\section*{Tunnel splitting of a biaxial spin: a wrong derivation and its repair}

\subsection*{Model and conventions}

A spin $S\ge 1$ with dimensionless components has the Hamiltonian
\begin{equation}
H=k_1S_z^2+k_2S_y^2,\qquad k_1>k_2>0,\qquad \lambda=k_2/k_1 .
\end{equation}
Its classical energy is lowest along $+x$ and $-x$. We seek the splitting $\Delta$ of the two lowest levels caused by tunnelling between these directions. The first attempt below is wrong.

A coherent state $|\theta,\phi\rangle$ points along polar angle $\theta$ and azimuth $\phi$. We take it as the product of $2S$ spinors $(\cos\frac{\theta}{2},\,e^{i\phi}\sin\frac{\theta}{2})$, so $\phi$ and $\phi+2\pi$ label the same ket. With $u=\cos\theta$, its mean energy, less the constant $S(k_1+k_2)/2$, is
\begin{equation}
E=S\left(S-\tfrac12\right)k_1\left[u^2+\lambda(1-u^2)\sin^2\phi\right].
\end{equation}
The amplitude $\langle -x|e^{-HT/\hbar}|{+x}\rangle$ is a sum over paths in imaginary time $\tau$, each weighted by $e^{-A}$. Overlaps of successive states contribute $\langle\theta,\phi|\partial_\tau|\theta,\phi\rangle=iS(1-u)\dot\phi$, which gives the action
\begin{equation}\label{eq:full}
A=\int_0^T\left[iS\dot\phi-iSu\dot\phi+E/\hbar\right]d\tau .
\end{equation}
We assume that $S$ is large enough for the stationary paths to dominate, and that hops between the minima are rare and independent.

\subsection*{The wrong attempt}

The term $iS\dot\phi$ is a total derivative and leaves the equations of motion unchanged, so we (wrongly) discard it:
\begin{equation}\label{eq:slip}
A\to A'=\int_0^T\left[-iSu\dot\phi+E/\hbar\right]d\tau\qquad\text{(wrong)}.
\end{equation}
The equations of motion, $i\hbar S\dot\phi=\partial E/\partial u$ and $i\hbar S\dot u=-\partial E/\partial\phi$, conserve $E$. For long $T$, a path joining the minima, called an instanton, therefore has $E=0$:
\begin{equation}
u=\frac{i\sqrt\lambda\,\sin\phi}{\sqrt{1-\lambda\sin^2\phi}},\qquad
\hbar\dot\phi=(2S-1)\sqrt{k_1k_2}\,\sin\phi\,\sqrt{1-\lambda\sin^2\phi}.
\end{equation}
Two such paths leave $\phi=0$, one towards $+\pi$ and one towards $-\pi$. With $v=\cos\phi$, both give $A'=A_0$, where
\begin{equation}\label{eq:exponent}
A_0=S\int_{-1}^{1}\frac{\sqrt\lambda\,dv}{\sqrt{1-\lambda+\lambda v^2}}=-S\ln q,\qquad
q=\frac{1-\sqrt\lambda}{1+\sqrt\lambda}.
\end{equation}

The rotation $(u,\phi)\to(-u,-\phi)$ exchanges the paths and preserves $A'$. They thus share one fluctuation prefactor $K>0$, a rate that depends on $S$, $k_1$ and $k_2$ and that we leave unevaluated. The hopping amplitude per unit time is $w=2Kq^S$, and by symmetry it is the same for return hops.

Reaching $-x$ takes an odd number $n$ of hops, and summing $(wT)^n/n!$ over odd $n$ gives $\sinh wT$. Two levels split by $\Delta$ give an amplitude proportional to $\sinh(\Delta T/2\hbar)$. Hence $\Delta=2\hbar|w|$, and
\begin{equation}\label{eq:wrong}
\Delta_{\mathrm{wrong}}=4\hbar Kq^S\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:wrong} is positive for every $S$. But $H$ is invariant under time reversal, so Kramers' theorem makes each level at least doubly degenerate when $S$ is half-integer. The conflict persists at arbitrarily large half-integer $S$, so the large-$S$ premise cannot explain it.

For $S=3/2$ the degeneracy can be checked by hand. In the $S_z$ basis, $H$ separates into the pairs $m=(\frac32,-\frac12)$ and $m=(-\frac32,\frac12)$, both with the matrix
\begin{equation}
\frac14\begin{pmatrix}9k_1+3k_2&-2\sqrt3\,k_2\\-2\sqrt3\,k_2&k_1+7k_2\end{pmatrix}.
\end{equation}
Each eigenvalue occurs twice, so $\Delta=0$.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. The discarded term integrates to $iS\,\delta\phi$, where $\delta\phi$ is the net change of azimuth. Small deformations of a path with fixed ends leave $\delta\phi$ unchanged, so the instantons, $A_0$ and $K$ survive. The two instantons, however, have $\delta\phi=+\pi$ and $-\pi$. They end on the same ket, so their relative phase $2\pi S$ cannot be absorbed into the phase of that ket.

\subsection*{The mended derivation}

The full action \eqref{eq:full} gives $A_\pm=A_0\pm i\pi S$. Adding the two amplitudes before taking the modulus yields
\begin{equation}
w=Kq^S\left(e^{-i\pi S}+e^{i\pi S}\right)=2Kq^S\cos\pi S .
\end{equation}
The sum over hops is unchanged, so under the stated premises
\begin{equation}\label{eq:right}
\Delta=4\hbar K\left(\frac{1-\sqrt\lambda}{1+\sqrt\lambda}\right)^{S}|\cos\pi S| .
\end{equation}
The paths reinforce for integer $S$. They cancel for half-integer $S$, as Kramers' theorem requires.

\subsection*{Size of the error}

Model an Fe atom on Cu$_2$N/Cu(100) as a spin $S=2$ with the assumed parameters $k_1$ = 1.8 meV and $k_2$ = 1.2 meV. The following numbers belong to this model: $\lambda$ = 0.667, $q$ = 0.101 and, from Eq.~\eqref{eq:exponent}, $A_0$ = 4.58.

The table compares $S=2$ with its half-integer neighbours at the same $k_1$ and $k_2$. Its last column comes from diagonalising $H$ and uses neither semiclassical premise.

\begin{center}
\begin{tabular}{cccc}
\hline
$S$ & $\Delta_{\mathrm{wrong}}/4\hbar K$ & $\Delta/4\hbar K$, mended & $\Delta$ by diagonalisation (meV)\\
\hline
$3/2$ & 0.0321 & 0 & 0\\
$2$ & 0.0102 & 0.0102 & 0.175\\
$5/2$ & 0.00324 & 0 & 0\\
\hline
\end{tabular}
\end{center}

Equations~\eqref{eq:wrong} and \eqref{eq:right} give $\Delta/\Delta_{\mathrm{wrong}}=|\cos\pi S|$, whatever the value of $K$. For the $S=2$ atom the lost relative phase is $4\pi$, and the slip changes the splitting by zero: a check at this spin cannot expose it. For $S=3/2$ or $5/2$ the whole predicted splitting is spurious. At $S=3/2$ the wrong formula assigns an exponential factor 3.15 times that of the $S=2$ atom to a pair of levels that does not split.

The mended curve drops to zero at $S=3/2$ and $5/2$, where the wrong one stays positive, and the two touch at $S=2$. They show $\Delta/4\hbar K$ from Eqs.~\eqref{eq:right} and \eqref{eq:wrong} against $S$ at fixed $\lambda$ = 0.667. Only the marked integer and half-integer spins are physical; the lines between them continue the formulas to display the interference factor $|\cos\pi S|$.

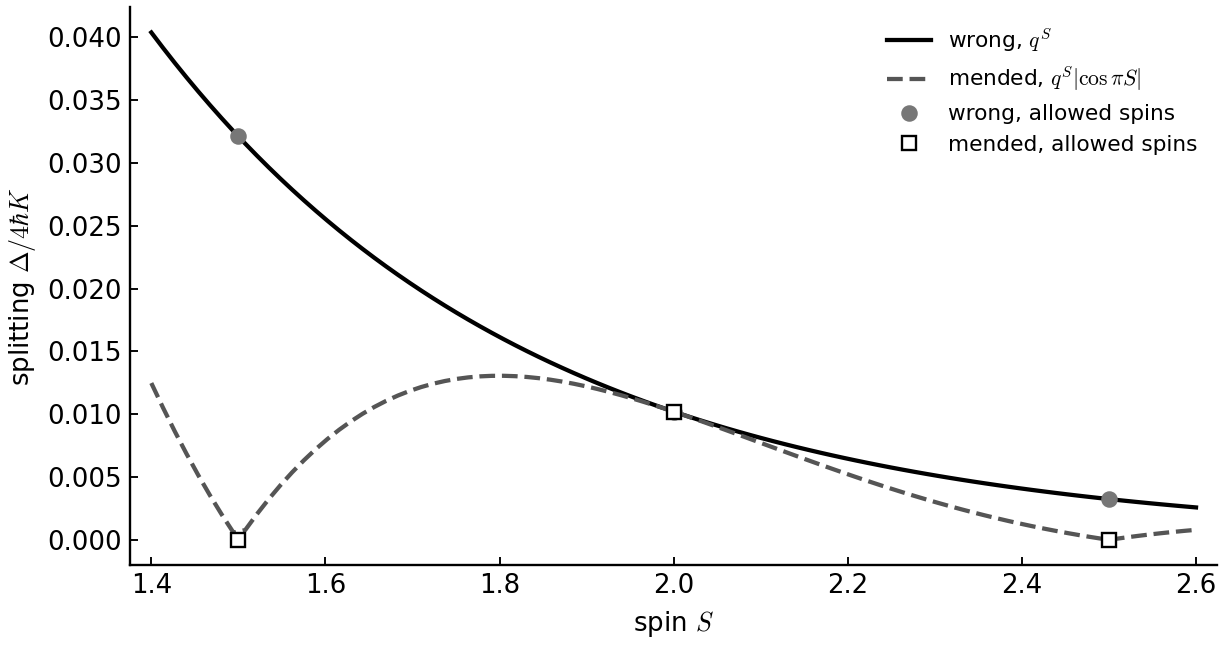

